# Self-consistent sidewall taper at the foot of a redepositing trench

A vertical ion beam mills the floor of a trench, and part of the sputtered metal lands on the sidewall. A vertical wall intercepts none of the beam, so nothing removes this deposit. A tapered wall intercepts some of the beam and is milled. At one taper the two rates are equal. This tutorial derives that taper, shows that it is unique for a stated form of the yield curve, and computes it for a model metal line.

## Premises and conventions

1. The beam is parallel and points straight down. Its flux $J$ is the number of ions per unit time and per unit area of a plane normal to the beam. The wall and the floor are not shadowed.
2. The floor is flat and horizontal, the wall is plane, and the two meet in a sharp edge, the foot. The trench is long, and its profile does not vary along its length.
3. The taper $\delta$ is the angle between wall and vertical, with $0<\delta<\pi/2$. The trench is wider at the top than at the bottom.
4. The yield is the number of atoms removed per incident ion. It is $Y_0$ on the floor and $Y_w(\theta)$ on the wall, where $\theta$ is the angle between the beam and the wall normal.
5. Atoms leave the floor with a cosine distribution and travel in straight lines without gas collisions.
6. An atom that reaches the wall sticks with probability $s$, where $0<s\le 1$, whatever its direction. Atoms that do not stick are not followed further.
7. The floor is the one source of redeposited atoms counted. Sputtering by reflected ions and by arriving metal atoms is left out.
8. Wall, floor and deposit are the same metal with atomic density $n_a$.

Balance means that the wall surface has no net velocity along its own normal.

## Step 1: milling of the tapered wall

Let $\hat{x}$ point horizontally from the wall out over the floor, $\hat{z}$ point up and $\hat{y}$ run along the trench. The unit vector down the wall and the wall normal pointing into the open trench are

$$\hat{t}=\sin\delta\,\hat{x}-\cos\delta\,\hat{z},\qquad \hat{n}=\cos\delta\,\hat{x}+\sin\delta\,\hat{z}.$$

Their scalar product is zero, as required. The ions travel along $-\hat{z}$, so

$$\cos\theta=-(-\hat{z})\cdot\hat{n}=\sin\delta,\qquad \theta=\frac{\pi}{2}-\delta .$$

A unit area of wall covers an area $\cos\theta$ of a plane normal to the beam. It therefore receives $J\sin\delta$ ions per unit time, and each removes $Y_w$ atoms. The removal rate per unit wall area is

$$M=J\,Y_w\sin\delta ,\qquad Y_w=Y_w\!\left(\frac{\pi}{2}-\delta\right).$$

The taper enters twice: through the intercepted flux and through the yield at that incidence.

## Step 2: the atoms that reach the wall

A unit area of floor emits $JY_0$ atoms per unit time. For a cosine distribution, the emission per unit solid angle at angle $\alpha$ from the floor normal is $JY_0\cos\alpha/\pi$. The factor $1/\pi$ normalizes it, because the integral of $\cos\alpha$ over the hemisphere is $\pi$.

Consider a small wall element at distance $\rho$ from a floor element $dA$. Let $\gamma$ be the angle between the wall normal and the line joining the two. Per unit wall area, the arriving flux is

$$\Phi=\int_{\text{floor}}\frac{JY_0}{\pi}\,\frac{\cos\alpha\,\cos\gamma}{\rho^2}\,dA .$$

The quantity $\cos\alpha\,dA/\rho^2$ is the solid angle $d\omega$ that the floor element fills as seen from the wall. Hence

$$\Phi=JY_0\,F,\qquad F=\frac{1}{\pi}\int_{\text{visible floor}}\cos\gamma\,d\omega .$$

The number $F$ is the view factor from the wall element to the floor.

To evaluate it, write each viewing direction from the wall as

$$\hat{u}=\cos\psi\,(\cos\varphi\,\hat{n}+\sin\varphi\,\hat{t})+\sin\psi\,\hat{y}.$$

Here $\varphi$ is measured in the cross-section from the wall normal towards the foot, and $\psi$ measures the inclination along the trench. These are spherical angles with $\hat{y}$ as the polar axis, so $d\omega=\cos\psi\,d\psi\,d\varphi$. Also $\cos\gamma=\hat{u}\cdot\hat{n}=\cos\psi\cos\varphi$. For a long trench, $\psi$ runs from $-\pi/2$ to $\pi/2$, and

$$F=\frac{1}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi\int_{\varphi_1}^{\pi/2}\cos\varphi\,d\varphi=\frac{1-\sin\varphi_1}{2}.$$

The upper limit $\varphi=\pi/2$ is the direction down the wall to the foot. The lower limit $\varphi_1$ is the direction to the far edge of the floor.

## Step 3: what the foot sees

Let the floor have width $w$, and let the wall element lie a distance $\ell$ from the foot, measured along the wall. The cross-section vector from the element to the far edge of the floor is

$$\ell\,\hat{t}+w\,\hat{x}=w\cos\delta\,\hat{n}+(\ell+w\sin\delta)\,\hat{t},$$

because $\hat{x}\cdot\hat{n}=\cos\delta$ and $\hat{x}\cdot\hat{t}=\sin\delta$. The ratio of its components gives

$$\tan\varphi_1=\frac{\ell/w+\sin\delta}{\cos\delta},\qquad
\sin\varphi_1=\frac{\ell+w\sin\delta}{\sqrt{\ell^2+2\ell w\sin\delta+w^2}} .$$

At the foot, $\ell/w\to0$ and therefore $\varphi_1\to\delta$. The view factor becomes

$$F_{\text{foot}}=\frac{1-\sin\delta}{2}.$$

The value $\varphi=\delta$ is the horizontal direction, since the vertical component of $\hat{u}$ is $-\cos\psi\sin(\varphi-\delta)$. The foot thus receives floor atoms from every direction in its hemisphere that lies below the horizontal. For a vertical wall this is half of the view factor of the full hemisphere. A taper turns the wall upwards and reduces the share.

Two consequences follow from the dependence on $\ell/w$:

- For a floor that extends without limit, $\ell/w=0$ at every finite height. The foot result then holds on the whole wall.
- For a finite floor, $\varphi_1$ increases with $\ell$, so $F$ falls with height. If the foot of a plane wall is in balance, points above it receive less deposit at the same milling rate and therefore lose material.

## Step 4: the balance

A fraction $s$ of the arriving atoms sticks. The deposition rate per unit wall area at the foot is

$$D_s=s\,J\,Y_0\,\frac{1-\sin\delta}{2}.$$

The wall recedes into the solid with the normal velocity

$$v=\frac{M-D_s}{n_a}=\frac{J}{n_a}\left[Y_w\sin\delta-\frac{sY_0}{2}(1-\sin\delta)\right].$$

Setting $v=0$ and multiplying the bracket by 2 gives

$$2Y_w\sin\delta=sY_0-sY_0\sin\delta .$$

Collecting the terms in $\sin\delta$ yields the taper condition:

$$\boxed{\;\sin\delta=\frac{sY_0}{2Y_w+sY_0},\qquad Y_w=Y_w\!\left(\frac{\pi}{2}-\delta\right)\;}$$

The ion flux and the atomic density have cancelled. The taper depends on the sticking probability and on the ratio $Y_w/Y_0$. Since $Y_w$ must be taken at the incidence set by $\delta$ itself, the condition is an equation to be solved for $\delta$.

## Step 5: the foot while the floor goes down

Suppose that the floor has gone down by a depth $H$ while the wall has receded by a distance $a$ along its normal. With the origin at the initial foot, the wall plane is $x\cos\delta+z\sin\delta=-a$ and the floor is $z=-H$. They meet at

$$x_{\text{foot}}=H\tan\delta-\frac{a}{\cos\delta}.$$

In balance $a=0$, and the foot moves down along the fixed wall plane. Each newly exposed strip of wall has the same taper. A wall balanced over its full height therefore has a foot that lies $H\tan\delta$ outside its top edge after a depth $H$ has been milled.

## Step 6: existence and uniqueness

Set $x=\sin\delta=\cos\theta$ and $r(x)=Y_w/Y_0$. The balance reads

$$x\,r(x)=\frac{s}{2}(1-x).$$

To solve it, take as a further premise the two-parameter yield curve

$$r(x)=x^{-p}\exp\!\left[-b\left(\frac1x-1\right)\right],\qquad p>0,\; b>0 .$$

It gives $r(1)=1$ at normal incidence. At grazing incidence, $x\to0$, the exponential outweighs the power and $r\to0$. From

$$\frac{r'}{r}=-\frac{p}{x}+\frac{b}{x^2}$$

the yield has its maximum at $\cos\theta=b/p$ if $b<p$.

The left side of the balance is $g(x)=x\,r(x)$. It tends to 0 at $x\to0$ and equals 1 at $x=1$, and

$$\frac{g'}{g}=\frac{b-(p-1)x}{x^2}.$$

The right side falls steadily from $s/2$ to 0. Two cases cover all parameters:

- **If $p-1\le b$**, then $g'>0$ for $0<x<1$. A rising and a falling curve cross once.
- **If $p-1>b$**, then $g$ rises up to $x_m=b/(p-1)$ and falls from there to 1. Between $x_m$ and 1 it is at least 1, while the right side is below $1/2$, so no crossing lies there. Between 0 and $x_m$, $g$ rises from below the right side to above it, so one crossing lies there.

There is thus exactly one balanced taper. For smaller $\delta$ the deposit exceeds the milling and the wall grows into the trench. For larger $\delta$ the wall recedes.

## Step 7: solving the condition

The boxed equation suggests inserting a trial value $x$ on the right and reading off a new one:

$$\phi(x)=\frac{s}{2r(x)+s}.$$

Its derivative is

$$\phi'=-\frac{2s\,r'}{(2r+s)^2}=-\phi\,(1-\phi)\,\frac{r'}{r}.$$

At the solution $\phi=x$, so that

$$m\equiv\phi'(x)=-(1-x)\left(\frac{b}{x}-p\right).$$

Close to the solution each plain iteration multiplies the error by $m$. If the solution lies on the grazing side of the yield maximum, $x<b/p$, then $m$ is negative and the error changes sign at each step. Averaging the old and the new value,

$$x_{k+1}=\frac{x_k+\phi(x_k)}{2},$$

replaces the factor $m$ by $(1+m)/2$. A natural start is $r=1$, the normal-incidence yield, which gives $x_0=s/(2+s)$.

## Step 8: response to the sticking probability

The logarithm of the balance is

$$\ln x+\ln r(x)-\ln(1-x)=\ln\frac{s}{2}.$$

Differentiating and multiplying by $x$ gives

$$\left(1+x\frac{r'}{r}+\frac{x}{1-x}\right)\frac{d\ln x}{d\ln s}=1 .$$

With the yield curve inserted,

$$S\equiv\frac{d\ln x}{d\ln s}=\frac{1}{\dfrac{1}{1-x}-p+\dfrac{b}{x}} .$$

A yield held fixed has $r'=0$ and gives $S=1-x$. For $x<b/p$ the extra term $b/x-p$ is positive and makes $S$ smaller. The reason is contained in the yield curve: more sticking requires a larger taper, a larger taper makes the incidence less grazing, and on this side of the maximum the wall yield then rises.

## Numerical illustration: a metal line milled by argon ions

Take an isolated model metal line beside a wide metal floor, milled by Ar$^+$ of 1000 eV. The floor is treated as unlimited, so the foot balance holds over the full wall height. The current density of singly charged ions is 5 A/m², and the milled depth is 200 nm.

The following parameters are assumed for the model at this ion energy:

| Assumed parameter | Value |
|---|---|
| Sticking probability $s$ | 0.8 |
| Floor yield $Y_0$ | 3 atoms per ion |
| Yield exponent $p$ | 1.6 |
| Grazing parameter $b$ | 0.6 |
| Atomic density $n_a$ | 6 × 10²² cm⁻³ |

The assumed yield curve peaks at an incidence of 68.0°. The averaged iteration, started from the normal-incidence yield, gives:

| Step | $\sin\delta$ | $\delta$ in degrees |
|---|---|---|
| 0 | 0.2857 | 16.60 |
| 1 | 0.2401 | 13.89 |
| 2 | 0.2271 | 13.13 |
| 3 | 0.2252 | 13.02 |
| 4 | 0.2251 | 13.01 |
| Root of the balance | 0.2250 | 13.01 |

The error factor at the solution is $m$ = −0.826 for the plain iteration and 0.087 for the averaged one.

**Wall yield.** The balanced wall meets the beam at an incidence of 77.0°. There the yield ratio is $Y_w/Y_0$ = 1.38, so $Y_w$ = 4.13 atoms per ion. The ratio exceeds 1, which is why the self-consistent taper is smaller than the starting value.

**Rates.** The ion flux is $J$ = 3.12 × 10¹⁵ cm⁻² s⁻¹. Milling alone would move the balanced wall by 0.484 nm/s into the solid. Deposition alone would move it by 0.484 nm/s the other way. The two agree, as the balance requires. On a vertical wall under the same beam, the deposit would grow at 0.624 nm/s with no milling to oppose it.

The taper $\delta$ is varied in the figure, which shows the wall speeds due to milling alone and deposition alone at a current density of 5 A/m², with $s$ = 0.8, $Y_0$ = 3, $p$ = 1.6, $b$ = 0.6 and $n_a$ = 6 × 10²² cm⁻³ held fixed. The two curves cross once, at 13.0°. At smaller tapers deposition is faster and the wall grows into the trench, while at larger tapers milling is faster and the wall recedes.

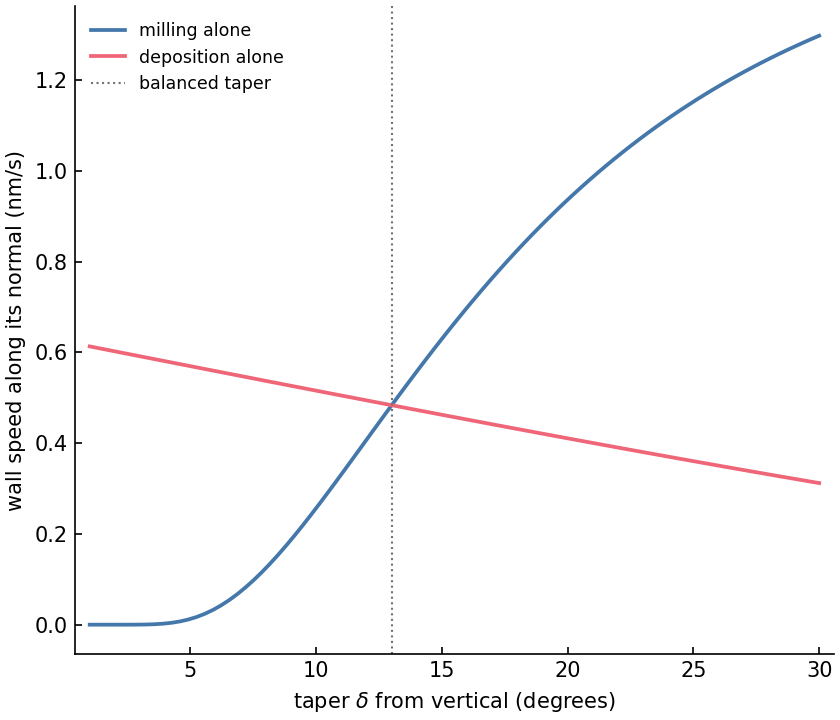

**Linewidth.** After the stated depth, the foot lies $H\tan\delta$ = 46.2 nm outside the top edge of the wall. With both sides of the line tapered, its base is 92.4 nm wider than its top.

**Response to sticking.** The solution lies on the grazing side of the yield maximum, and $S$ = 0.424. A small relative change of the sticking probability therefore changes $\sin\delta$ by this fraction of it. With the wall yield held fixed at its balanced value, the fraction would be 0.775.

For this model line the self-consistent sidewall taper is **13.0° from vertical**.